## Contour dependence of the normal pressure in a spherical drop

**Statement.** Let $\delta$ denote the Irving–Kirkwood value minus the Harasima value. At a planar surface $\delta P_N=0$ and $\delta\int(P_N-P_T)\,dz=0$, whereas $P_T(z)$ and $\int z\,(P_N-P_T)\,dz$ depend on the contour. The assumption examined is planarity. In a drop of radius $R$, $P_N$ itself becomes contour dependent at order $1/R$. At depth $s=\lambda\sigma$ below the surface, with $0<\lambda\le1$,

$$\delta P_N=-\frac{\pi\rho^2\varepsilon\sigma^4}{R}\,\lambda\left(\frac{16}{9}-\frac{81}{50}\lambda+\frac65\lambda\ln\lambda\right)+o(1/R).$$

**Model.** Carbon dioxide is represented by spherical particles with $u=4\varepsilon[(\sigma/r)^{12}-(\sigma/r)^6]$. The density is $\rho$ inside the drop and zero outside. The pair density is $\rho^2$ for $r>\sigma$ and zero for $r<\sigma$.

**Contours.** The configurational tensor is

$$P^{\alpha\beta}(\mathbf x)=\frac12\Big\langle\sum_{i\ne j}f^\alpha_{ij}\int_{i\to j}dl^\beta\,\delta(\mathbf x-\mathbf l)\Big\rangle,$$

where $\mathbf f_{ij}$ is the force on $j$ due to $i$. Irving–Kirkwood contours are straight. Harasima contours run along the surface layer of $i$, then along the normal to $j$; in the drop the first part is a great-circle arc.

**Where planarity enters.** The divergence of the line integral depends on its endpoints alone, so $\delta P$ is divergence-free. In a plane this gives $d\,\delta P_N/dz=0$. Since $\delta P_N$ vanishes outside the liquid, it vanishes everywhere. In a sphere it gives instead

$$\frac{d\,\delta P_N}{dr}=-\frac{2}{r}\,\delta(P_N-P_T).$$

**Proof.** Take a pair with normal separation $\zeta=|z_{12}|$. Summed over its positions in a planar liquid, the tangential contour weight at depth $s<\zeta$ is $s/\zeta$ for Irving–Kirkwood and $\frac12$ for Harasima. For $s>\zeta$ both equal 1. With $w$ the difference of these weights,

$$D(s)\equiv\delta(P_N-P_T)=\frac{\rho^2}{4}\int_{r>\sigma}d^3r\,\frac{x^2+y^2}{r}\,u'(r)\,w,$$

$$\int_0^s w\,ds'=-\frac{s(\zeta-s)}{2\zeta}\quad(s<\zeta),$$

and the last integral is zero for $s\ge\zeta$. Hence $\int D\,ds=0$, while the first moment is

$$\int z\,D\,dz=-\frac{4\pi}{21}\rho^2\varepsilon\sigma^5.$$

At fixed $s$ and large $R$, the planar $D$ supplies the leading term of the spherical balance: $\delta P_N=(2/R)\int_0^sD\,ds'$. With $a=s/r$, the angular integral gives

$$\delta P_N=-\frac{\pi\rho^2s}{R}\int_\sigma^\infty r^3u'(r)\left(\frac23-\frac a2-\frac{a^3}{6}+a\ln a\right)dr.$$

Inserting $u'$ yields the stated result.

**Size in the drop.** Assumed parameters are $\sigma=$ 0.37 nm, $\varepsilon/k_B=$ 230 K, $\rho=$ 15 nm⁻³ and $R=$ 5 nm. At $s=\sigma/2$ the leading term is

$$\delta P_N=−2.32\ \text{MPa}.$$

For comparison, the Kirkwood–Buff formula with the same pair density gives $\gamma=\frac{3\pi}{4}\rho^2\varepsilon\sigma^4$, so $2\gamma/R=$ 12.6 MPa. The contour correction has magnitude 18.4 % of this Laplace pressure. Both leading terms scale as $1/R$, so their ratio does not depend on the drop's radius.

The contour difference is negative throughout the outermost layer of thickness $\sigma$ and is largest in magnitude near $s=$ 0.45 $\sigma$, close to the depth $\sigma/2$ used above; at $s=\sigma$ it is still −1.33 MPa. The curve is the leading term of $\delta P_N$ against $\lambda=s/\sigma$, with $\sigma=$ 0.37 nm, $\varepsilon/k_B=$ 230 K, $\rho=$ 15 nm⁻³ and $R=$ 5 nm held fixed.

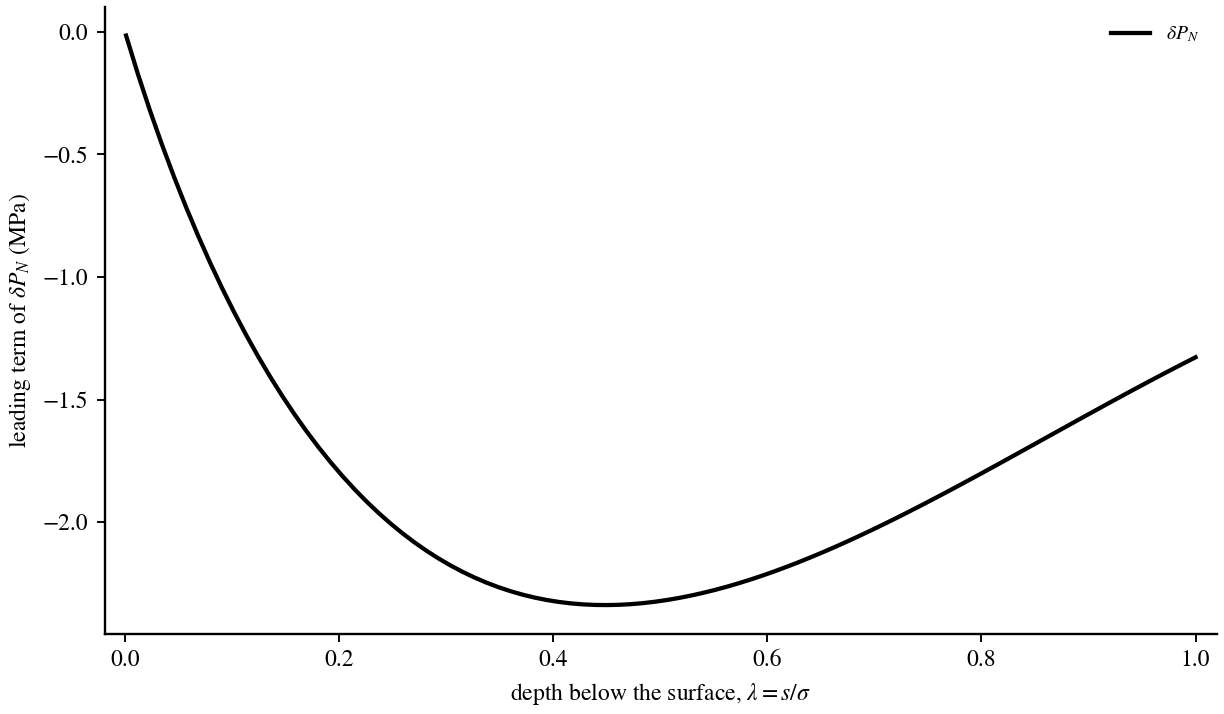

